# Appendix: Pupil shadowing by spheres on a pellicle

An opaque sphere of diameter $d$, centred at height $s$ above a mask point and on the axis of its imaging cone, blocks the fraction

$$f_0=\left(\frac{d}{2\,s\,\mathrm{NA}_m}\right)^2 \tag{1}$$

of the pupil, where $\mathrm{NA}_m$ is the mask-side numerical aperture. The smallest model that gives this result without a small-angle expansion has one mask point, one circular pupil and one sphere. Ten spheres and a tilted cone then extend it to a particle cluster above an EUV mask.

## A.1 Premises and conventions

The mask point is the origin, and $z$ points away from the mask along its normal. Rays leave the point in straight lines through vacuum, and diffraction is not part of the model. The cone considered is the reflected one. The crossing of the pellicle by the illumination before reflection is not counted.

A ray with unit vector $\mathbf u$ has the pupil coordinates $(u_x,u_y)$. The imaging cone is the set of rays whose pupil coordinates lie in a disc of radius $\mathrm{NA}_m$, so the pupil area is $\pi\,\mathrm{NA}_m^2$. The disc is centred at $(\sin\alpha,0)$, where $\alpha$ is the angle between chief ray and mask normal. Equal pupil areas carry equal weight, and "blocked fraction" means blocked pupil area divided by $\pi\,\mathrm{NA}_m^2$.

The height $s$ is measured from the mask plane to the centre of a sphere. The membrane has no thickness and no absorption. The spheres have the diameter of the silica particles in question, and their complete opacity is assumed.

The given conditions are $d=$ 3 µm, $s=$ 2 mm, a wafer-side numerical aperture of 0.33, a demagnification of 4 and a chief-ray angle of 6°. The Abbe sine condition, with vacuum on both sides, divides the wafer-side aperture by the demagnification, which gives $\mathrm{NA}_m=$ 0.0825.

## A.2 One sphere on the axis

Let $\alpha=0$ and let the sphere be centred at $(0,0,s)$. A ray at angle $\gamma$ to the axis passes the centre at the distance $s\sin\gamma$. It is blocked when this distance is at most $d/2$, hence when

$$\sin\gamma\le\sin\beta=\frac{d}{2s}.$$

Since $\sin\gamma$ is the radial pupil coordinate, the shadow is a disc of radius $d/(2s)$. If $d/(2s)\le \mathrm{NA}_m$, the shadow lies inside the pupil, and

$$f=\frac{\pi\,(d/2s)^2}{\pi\,\mathrm{NA}_m^2}=f_0 .$$

This is equation (1). No expansion in $d/s$ or in $\mathrm{NA}_m$ was made. If $d/(2s)>\mathrm{NA}_m$, the shadow covers the whole pupil and $f=1$.

For the given conditions the shadow radius is 7.50 × 10⁻⁴ in pupil coordinates, and $f_0=$ 8.26 × 10⁻⁵.

## A.3 One sphere in an oblique direction

Now let the centre lie at distance $\rho$ from the mask point, in a direction at angle $\theta$ to the mask normal. Its height is still $s$, so $\cos\theta=s/\rho$. The blocked rays fill a circular cone of half-angle $\beta$ with

$$\sin\beta=\frac{d}{2\rho}=\frac{d\cos\theta}{2s}.$$

On the unit sphere this cone has a circular rim of radius $\sin\beta$. Projection onto the mask plane turns the rim into an ellipse. With the azimuth of the centre taken as the $x$ direction, the ellipse is

$$u_x=\cos\beta\sin\theta+\sin\beta\cos\theta\cos\varphi,\qquad u_y=\sin\beta\sin\varphi .$$

Its semi-axes are $\sin\beta\cos\theta$ and $\sin\beta$. As long as all blocked rays point away from the mask, the projection is one-to-one, and the shadow area is

$$A=\pi\sin^2\!\beta\,\cos\theta .$$

If the ellipse lies inside the pupil, division by $\pi\,\mathrm{NA}_m^2$ gives

$$f(\theta)=f_0\cos^3\theta=\frac{d^2 s}{4\,\mathrm{NA}_m^2\,\rho^3}. \tag{2}$$

Two of the three factors $\cos\theta$ come from the larger distance to the sphere, and the third comes from the projection onto the pupil plane. At $\theta=0$ equation (2) returns equation (1).

## A.4 Ten spheres inside one footprint

The cluster is modelled as two rows of five spheres with equal centre spacing $p$ along and across the rows. The spacing $p=$ 5 µm is assumed. The array is centred where the chief ray crosses the height $s$, at the lateral distance

$$X=s\tan\alpha$$

from the mask point. The centres are

$$x_j=X+jp,\quad j=-2,\dots,2,\qquad y=\pm\frac p2,\qquad z=s .$$

The blocked areas may be added if the shadows are disjoint and if all of them lie inside the pupil.

**Disjoint shadows.** Consider two neighbouring columns and the plane that contains the mask point and the line $x=x_m$, $z=s$ midway between them. The distance from this plane to the nearest sphere centres is

$$\frac p2\,\frac{s}{\sqrt{s^2+x_m^2}} .$$

If this exceeds $d/2$, the plane cuts no sphere. A ray that starts in the plane and leaves it stays on one side, so no ray can meet spheres on both sides. The condition is most severe for the largest $x_m$, which is $X+3p/2$:

$$d<\frac{p\,s}{\sqrt{s^2+(X+3p/2)^2}} .$$

The right-hand side is 4.97 µm, so the condition is met. The plane $y=0$ separates the two rows in the same way, since $p>d$.

**Shadows inside the pupil.** The centre of the array lies on the chief ray. The farthest sphere centre is $\sqrt{(2p)^2+(p/2)^2}=\sqrt{17}\,p/2$ away from it, so every point of every sphere is within $\sqrt{17}\,p/2+d/2$ of the array centre. All these points are at least $s-d/2$ from the mask point. Radial projection of points outside a ball onto its surface does not increase their mutual distance. The pupil coordinates of a blocked ray therefore differ from those of the chief ray by at most

$$\frac{\sqrt{17}\,p/2+d/2}{s-d/2}.$$

This bound is 0.00591, which is smaller than $\mathrm{NA}_m$. The whole cluster lies inside the cone.

**Sum.** Both rows contribute equally. With $\rho_j=\sqrt{s^2+(X+jp)^2+p^2/4}$, equation (2) gives the closed form

$$F=\frac{d^2 s}{2\,\mathrm{NA}_m^2}\sum_{j=-2}^{2}\frac1{\rho_j^{3}} . \tag{3}$$

## A.5 Numbers and comparison with the general statement

For $N$ spheres the general statement reads $F\approx N f_0$. The table compares it with the closed form for $N=10$.

| Quantity | Value |
|---|---|
| One sphere on the axis, $f_0$ | 8.264 × 10⁻⁵ |
| General statement, $10 f_0$ | 8.264 × 10⁻⁴ |
| Ten spheres in the tilted cone, $F$ | 8.129 × 10⁻⁴ |
| Ratio $F/(10 f_0)$ | 0.98364 |
| $\cos^3\alpha$ | 0.98366 |

The general statement exceeds the closed form by 1.66 percent. The ratio agrees with $\cos^3\alpha$ to within one part in ten thousand, so the chief-ray tilt accounts for the difference to that accuracy. For this cluster

$$F\simeq N\left(\frac{d}{2\,s\,\mathrm{NA}_m}\right)^2\cos^3\alpha .$$

Equation (2) also supplies a bound for spheres at the common height $s$. Each shadow has at most the area $\pi\,\mathrm{NA}_m^2 f_0$, because $\cos^3\theta\le1$. Overlap of shadows and clipping at the pupil edge can reduce the blocked area but cannot increase it. Hence $F\le N f_0$ for any arrangement whose blocked rays all point away from the mask.

The comparison of the closed form (3) with the general statement is plotted as $F/(Nf_0)$ against the chief-ray angle, for ten spheres with $d=$ 3 µm, $p=$ 5 µm, $s=$ 2 mm and $\mathrm{NA}_m=$ 0.0825 held fixed. The ratio starts almost at 1 for an untilted cone and falls more and more steeply as the tilt grows. At the given angle of 6° it has dropped only to 0.984.

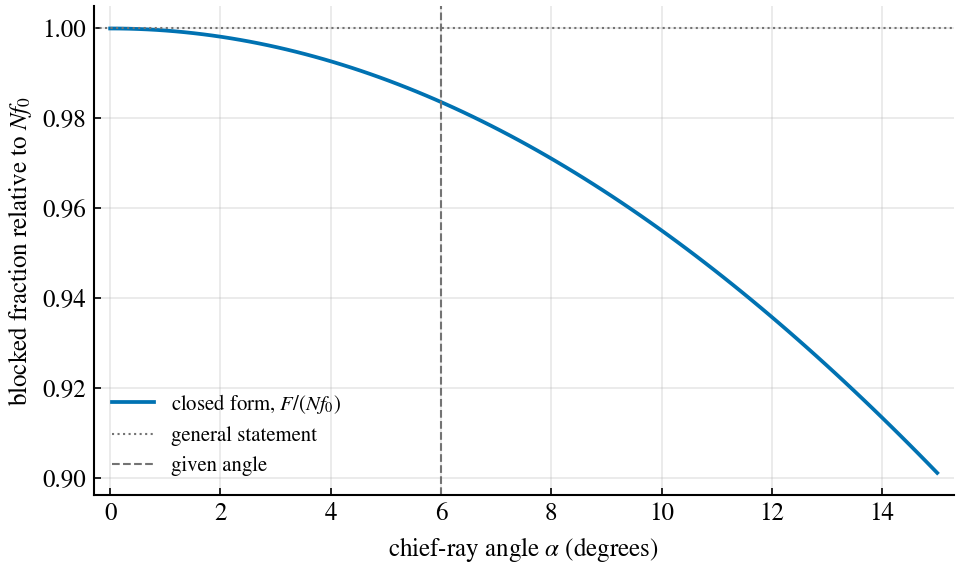

**Which mask point is affected.** Here $\sin\alpha=$ 0.105 is larger than $\mathrm{NA}_m$, so the mask normal lies outside the imaging cone. A mask point vertically below the centre of a sphere does not have that centre in its reflected cone. The mask point whose chief ray meets the centre is displaced from the vertical by $X=$ 210 µm.

**Diameter of an equivalent sphere.** On the axis, one sphere of diameter $\sqrt N\,d$ has the fraction $Nf_0$. For the ten spheres this diameter is 9.49 µm. Adding the diameters instead would give $N^2f_0$, too large by the factor $N$.

**Reference plane of the stand-off.** If a length $S$ is measured to the membrane and the sphere touches the side away from the mask, then $s=S+d/2$. The axial fraction becomes $[d/(2S\,\mathrm{NA}_m)]^2$ times $(1+d/2S)^{-2}$. With $S=$ 2 mm this factor is 0.99850.

## A.6 Other measures of the cone

The fraction depends on how the cone is weighted. Take again the sphere on the axis of an untilted cone, with $\sin\theta_m=\mathrm{NA}_m$.

*Solid angle.* The blocked share of the solid angle is

$$\frac{1-\cos\beta}{1-\cos\theta_m}=f_0\,\frac{1+\cos\theta_m}{1+\cos\beta},$$

because $\sin^2=(1-\cos)(1+\cos)$ for both angles.

*Footprint area.* At height $s$ the cone has the radius $s\tan\theta_m=$ 166 µm. The cross-section $\pi d^2/4$ of the sphere, divided by the footprint area, is

$$\frac{d^2}{4s^2\tan^2\theta_m}=f_0\,(1-\mathrm{NA}_m^2).$$

| Measure | Fraction divided by $f_0$ |
|---|---|
| Pupil area | 1 |
| Solid angle | 0.99830 |
| Footprint area | 0.99319 |

For $\beta<\theta_m$ both alternative measures are smaller than $f_0$. All three coincide in the limit of small $\theta_m$ and $\beta$.

## A.7 Sum over mask points

Stand-off spreads the shadow over more mask points without changing its integral. To show this for one sphere and an untilted cone, fix a direction at angle $\theta$ to the normal. Parallel rays in this direction that meet the sphere start from an ellipse on the mask of area $\pi d^2/(4\cos\theta)$. Averaging over the pupil, with radial coordinate $q=\sin\theta$, gives

$$\int f\,dx\,dy=\frac{\pi d^2}{4}\,\frac{2}{\mathrm{NA}_m^2}\int_0^{\mathrm{NA}_m}\!\frac{q\,dq}{\sqrt{1-q^2}}
=\frac{\pi d^2}{4}\,\frac{2}{1+\sqrt{1-\mathrm{NA}_m^2}} . \tag{4}$$

The integral runs over all mask points, including those for which the pupil edge clips the shadow. The stand-off $s$ has dropped out. For the given sphere the integral is 7.081 µm².

Equation (2) gives the same value when $f_0\cos^3\theta$ is integrated over the mask points that have the sphere centre inside their cone:

$$2\pi s^2 f_0\int_0^{\theta_m}\sin\theta\,d\theta
=\frac{\pi d^2}{2\,\mathrm{NA}_m^2}\,(1-\cos\theta_m).$$

With $\mathrm{NA}_m^2=(1-\cos\theta_m)(1+\cos\theta_m)$ this is the right-hand side of equation (4). Doubling $s$ divides the axial fraction $f_0$ by four and multiplies the footprint area by four.